# Where the omitted partial waves sit

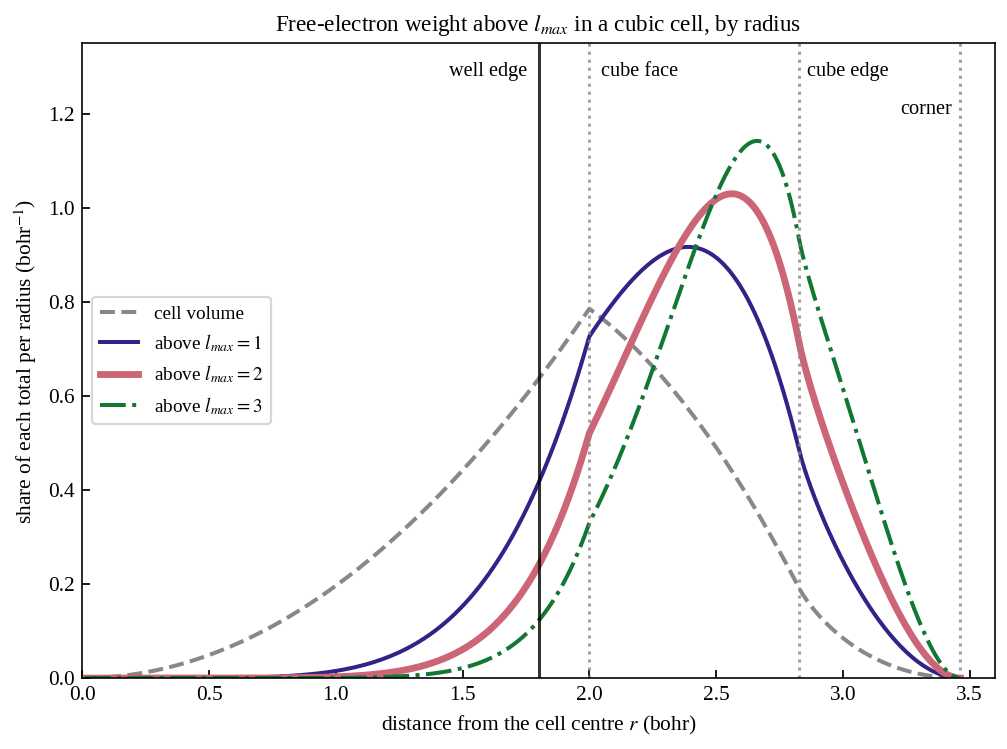

Free electrons fill a cubic cell of side 4 bohr up to a smoothed Fermi level of 0.5 hartree. Their waves are expanded about the cell centre in angular momenta $l$. Each coloured curve shows where the weight above $l_{\max}$ lies, scaled to unit area. The unscaled totals are 0.138 states per spin for $l_{\max}=1$ and 0.00190 for $l_{\max}=3$.

A weak spherical well will later occupy $r<s=1.8$ bohr.

## Exercise

**(a)** For $l_{\max}=1$ and $3$, estimate the share of omitted weight inside the well radius. Take one reading per curve and assume that the first omitted wave dominates, with $j_l(kr)\propto r^l$.

**(b)** From $l_{\max}=1$ to $3$, by what factor does the omitted weight fall in the whole cell, and by what factor inside the well radius?

**(c)** A local count integrates only the retained waves over the cell. Lloyd's formula counts all free waves but ignores the well's action above $l_{\max}$. Which error does each factor in (b) help to explain?

## Solution

**(a)** A full spherical shell contributes $r^2$ and the density $r^{2l}$, with $l=l_{\max}+1$. The curves therefore rise as $r^6$ and $r^{10}$. If $y$ is the height at the well edge, the area to its left is

$$\int_0^s y\left(\frac rs\right)^p dr=\frac{sy}{p+1}.$$

The blue curve meets the black line near 0.42, the green one near 0.12:

$$\frac{1.8\times0.42}{7}\approx0.11,\qquad \frac{1.8\times0.12}{11}\approx0.020.$$

**(b)** The whole-cell weight falls by $0.138/0.00190\approx73$. Inside, the factor is

$$\frac{0.138\times0.11}{0.00190\times0.020}\approx400.$$

**(c)** The whole-cell factor belongs to the local count, which loses free weight right out to the corners. The inner factor points to Lloyd's error: to first order, a well acts only on the wave inside it. That error also carries the well depth as a factor, and it samples states near the Fermi level, so 400 is a guide to its fall, not a prediction. With wells present, the local count also acquires an interference error, absent from these free-electron curves.